\paragraph{On ``a two-level system changes the qubit frequency by $D$''.}
The trap has a ground state $|g\rangle$ and an excited state $|e\rangle$, separated by the energy $E>0$ while the qubit is in $|0\rangle$. Let $f_g$ and $f_e$ be the qubit frequencies with the trap in $|g\rangle$ and in $|e\rangle$. They are ordinary frequencies, so a qubit energy is $hf$. The model Hamiltonian is
\begin{equation}
H=E\,|e\rangle\langle e|+|1\rangle\langle 1|\left(hf_g|g\rangle\langle g|+hf_e|e\rangle\langle e|\right),
\qquad D=f_e-f_g .
\end{equation}
The sign of $D$ is free. With the qubit in $|0\rangle$ the second term vanishes and the trap levels are $0$ and $E$. With the qubit in $|1\rangle$ the trap splitting is $E+hD$. The phrase ``the splitting of the trap'' therefore needs a qubit state, and here it refers to $|0\rangle$. The quantities $E$, $f_g$ and $f_e$ are taken as independent of temperature.

\paragraph{On ``between its eigenstates''.}
The eigenstates need not be the two positions of the trapped charge. Let $\tau_z=\pm1$ label the positions, with bias $\varepsilon$ and tunnel coupling $\Delta$:
\begin{equation}
H_{\mathrm t}=\tfrac12\left(\varepsilon\tau_z+\Delta\tau_x\right),\qquad E=\sqrt{\varepsilon^2+\Delta^2}.
\end{equation}
Here the zero of energy lies midway between the levels, which leaves all populations unchanged. Suppose that moving the charge from $\tau_z=-1$ to $\tau_z=+1$ changes the qubit frequency by $D_{\mathrm L}$, so that the frequency operator contains $D_{\mathrm L}\tau_z/2$. The Hamiltonian of the first comment keeps the diagonal elements of this operator in the basis $|g\rangle,|e\rangle$. Since $H_{\mathrm t}$ has eigenvalues $\pm E/2$, its spectral form gives $|e\rangle\langle e|-|g\rangle\langle g|=2H_{\mathrm t}/E$. Hence
\begin{equation}
D=\frac{D_{\mathrm L}}{2}\,\mathrm{Tr}\!\left(\tau_z\frac{2H_{\mathrm t}}{E}\right)=D_{\mathrm L}\frac{\varepsilon}{E},
\end{equation}
because $\mathrm{Tr}\,\tau_z^2=2$ and $\mathrm{Tr}\,\tau_z\tau_x=0$. This is the role of the polarisation: at $\varepsilon=0$ both eigenstates have the same mean position, and $D$ vanishes.

\paragraph{On ``the mean shift is''.}
Let the trap reach equilibrium at temperature $T$ while the qubit is in $|0\rangle$. The Boltzmann weights of its levels are $1$ and $e^{-E/k_{\mathrm B}T}$. The excited-state population is
\begin{equation}
p(T)=\frac{e^{-E/k_{\mathrm B}T}}{1+e^{-E/k_{\mathrm B}T}}
=\frac{1}{e^{E/k_{\mathrm B}T}+1}.
\end{equation}
To reach the hyperbolic form, set $x=E/(2k_{\mathrm B}T)$ and multiply numerator and denominator of the first fraction by $e^{x}$:
\begin{equation}
p=\frac{e^{-x}}{e^{x}+e^{-x}}
=\frac12\,\frac{(e^x+e^{-x})-(e^x-e^{-x})}{e^x+e^{-x}}
=\frac12\left(1-\tanh x\right).
\end{equation}
The mean of the two conditional frequencies is $f(T)=(1-p)f_g+pf_e=f_g+Dp$. As $T\to0$, $x\to\infty$ and $p\to0$, so $f(0)=f_g$. Therefore
\begin{equation}
f(T)-f(0)=\frac D2\left[1-\tanh\frac{E}{2k_{\mathrm B}T}\right].
\end{equation}
As $T\to\infty$, $x\to0$ and the shift tends to $D/2$: the two states are then equally populated.

\paragraph{On ``mean''.}
A trap that stays in one state during a measurement gives the frequency $f_g$ or $f_e$ in that run. The value $f(T)$ is an average over runs. Its link to a phase follows from the averaged coherence of a freely precessing qubit, written in the frame rotating at $f_g$ and normalised to one at $t=0$:
\begin{equation}
S(t)=1-p+p\,e^{2\pi i Dt}.
\end{equation}
Its initial logarithmic derivative is $S'(0)/S(0)=2\pi i Dp$, so the phase of $S$ starts with the slope $2\pi[f(T)-f(0)]$. The squared magnitude is
\begin{equation}
|S|^2=(1-p)^2+p^2+2p(1-p)\cos(2\pi Dt)
=1-4p(1-p)\sin^2(\pi Dt).
\end{equation}
The same random occupation thus shifts the mean frequency and lowers the averaged coherence.

\paragraph{On ``the temperature slope is largest at''.}
From $x=E/(2k_{\mathrm B}T)$ follows $dx/dT=-x/T$, and $1/T=2k_{\mathrm B}x/E$. The chain rule gives
\begin{equation}
\frac{df}{dT}=\frac D2\,\mathrm{sech}^2x\;\frac xT
=\frac{Dk_{\mathrm B}}{E}\,x^2\,\mathrm{sech}^2x .
\end{equation}
The slope has the sign of $D$, and ``largest'' refers to its magnitude. The prefactor does not depend on $T$, so it suffices to maximise $G(x)=x^2\,\mathrm{sech}^2x$. Its logarithmic derivative is
\begin{equation}
\frac{G'(x)}{G(x)}=\frac2x-2\tanh x=\frac2x\left(1-x\tanh x\right).
\end{equation}
For $x>0$ the function $x\tanh x$ has the positive derivative $\tanh x+x\,\mathrm{sech}^2x$. It rises from zero without bound, so it equals one at a single point $x_*$. There $G'$ changes from positive to negative, which makes $x_*$ the global maximum:
\begin{equation}
x_*\tanh x_*=1,\qquad \frac{k_{\mathrm B}T_*}{E}=\frac1{2x_*}.
\end{equation}
The numerical root is $x_*=$ 1.200, and $k_{\mathrm B}T_*/E=$ 0.417. At the root $\mathrm{sech}^2x_*=1-\tanh^2x_*=1-1/x_*^2$, so the steepest slope is
\begin{equation}
\left.\frac{df}{dT}\right|_{T_*}=\frac{Dk_{\mathrm B}}{E}\left(x_*^2-1\right),
\end{equation}
with $x_*^2-1=$ 0.439.

\paragraph{On ``$T$''.}
The temperature in the formula is the one at which the trap equilibrated. To see what a short pulse does, let the trap start with $p_0=p(T_0)$, and let its bath step to $T_1$ at the start of the pulse. During the pulse $E$ and $D$ keep their values. The upward and downward rates $\Gamma_\uparrow$ and $\Gamma_\downarrow$ are constant, are taken to be the same for both qubit states, and obey detailed balance, $\Gamma_\uparrow/\Gamma_\downarrow=e^{-E/k_{\mathrm B}T_1}$. Then
\begin{equation}
\frac{dp}{dt}=\Gamma_\uparrow(1-p)-\Gamma_\downarrow p
=-\frac{p-p_1}{\tau},\qquad
\frac1\tau=\Gamma_\uparrow+\Gamma_\downarrow,\quad p_1=\Gamma_\uparrow\tau .
\end{equation}
Detailed balance gives $p_1=1/(1+\Gamma_\downarrow/\Gamma_\uparrow)=p(T_1)$. The deviation $p-p_1$ decays exponentially from $p_0-p_1$, and the mean frequency changes during a pulse of length $t$ by
\begin{equation}
\delta f(t)=D\,(p_1-p_0)\left(1-e^{-t/\tau}\right)
=\left[f(T_1)-f(T_0)\right]\left(1-e^{-t/\tau}\right).
\end{equation}
For $t\ll\tau$ the last factor tends to $t/\tau$, and the shift stays close to its value at $T_0$.

The equilibrium slope is reduced in the same way. Differentiate $\delta f$ with respect to $T_1$ and then set $T_1=T_0$. Any temperature dependence of $\tau$ enters multiplied by $f(T_1)-f(T_0)$, which is zero there, and
\begin{equation}
\left.\frac{\partial\,\delta f}{\partial T_1}\right|_{T_1=T_0}
=\left(1-e^{-t/\tau}\right)\left.\frac{df}{dT}\right|_{T_0}.
\end{equation}

\paragraph{On ``does not equilibrate'' in a single run.}
A trap in $|g\rangle$ survives the pulse without a jump with probability $e^{-\Gamma_\uparrow t}$, and a trap in $|e\rangle$ with probability $e^{-\Gamma_\downarrow t}$. Neither rate exceeds $1/\tau$, so the probability of at least one jump is at most $1-e^{-t/\tau}$. This bounds the fraction of runs in which the qubit frequency switches during the pulse.

\paragraph{Numbers for a slow trap.}
Consider a model trap beside a silicon quantum dot, with assumed splitting $E=$ 0.05 meV, assumed frequency change $D=$ 20000 Hz and assumed relaxation time $\tau=$ 0.001 s at the pulse temperature. The trap equilibrates at $T_0=$ 0.1 K. A control pulse of length 10⁻⁶ s then raises the bath to an assumed $T_1=$ 0.3 K.

Before the pulse the excited population is 0.00301, and the mean shift from the zero-temperature frequency is 60.2 Hz. Full equilibration at $T_1$ would give a shift of 2530 Hz. At the end of the pulse the mean frequency has moved by
\begin{equation}
\delta f=\left[f(T_1)-f(T_0)\right]\left(1-e^{-t/\tau}\right),
\end{equation}
which is 2.46 Hz, and the total mean shift is 62.7 Hz. At most a fraction 0.00100 of the pulses contains a trap jump.

For this splitting the equilibrium slope is largest at $T_*=$ 0.242 K, which lies between $T_0$ and $T_1$. The model pulse crosses the steepest part of the equilibrium curve, yet the trap completes less than one hundredth of the corresponding shift, because its population still belongs almost entirely to $T_0$.

$T_1$, the bath temperature during the pulse, is varied in the plot, which compares the mean shift at full equilibrium with the shift at the end of the pulse. The other parameters stay at $E=$ 0.05 meV, $D=$ 20000 Hz, $\tau=$ 0.001 s, $T_0=$ 0.1 K and $t=$ 10⁻⁶ s. The equilibrium curve is steepest at $T_*$, while the shift at the end of the pulse stays almost flat over the whole range.

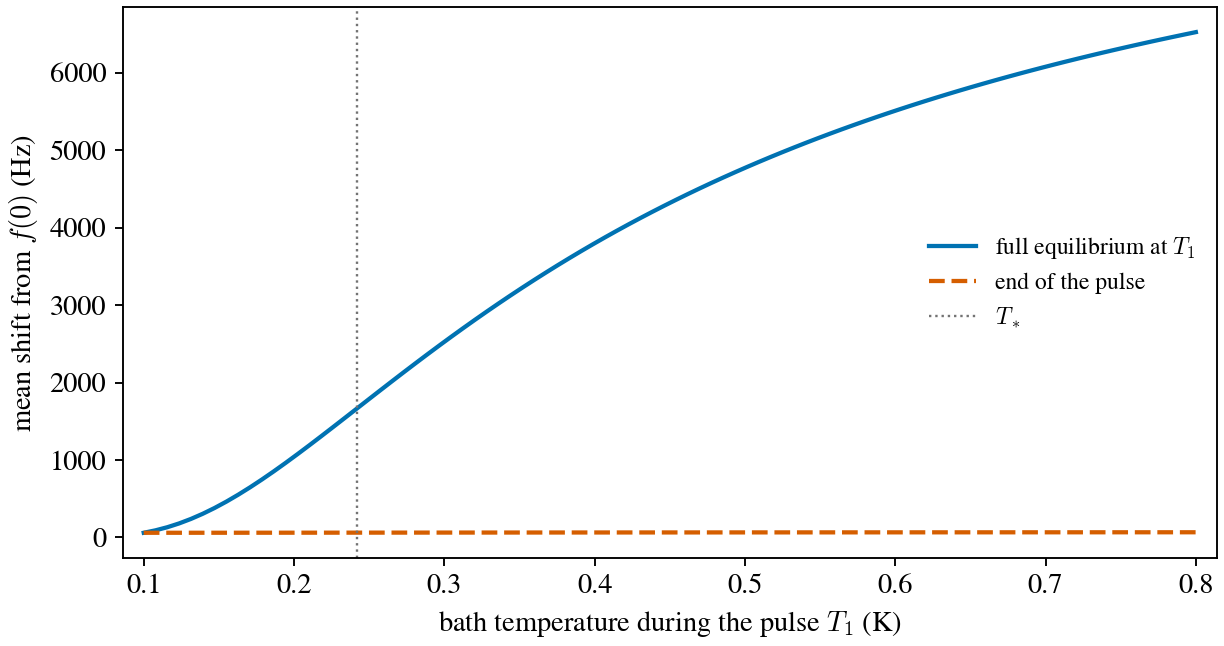

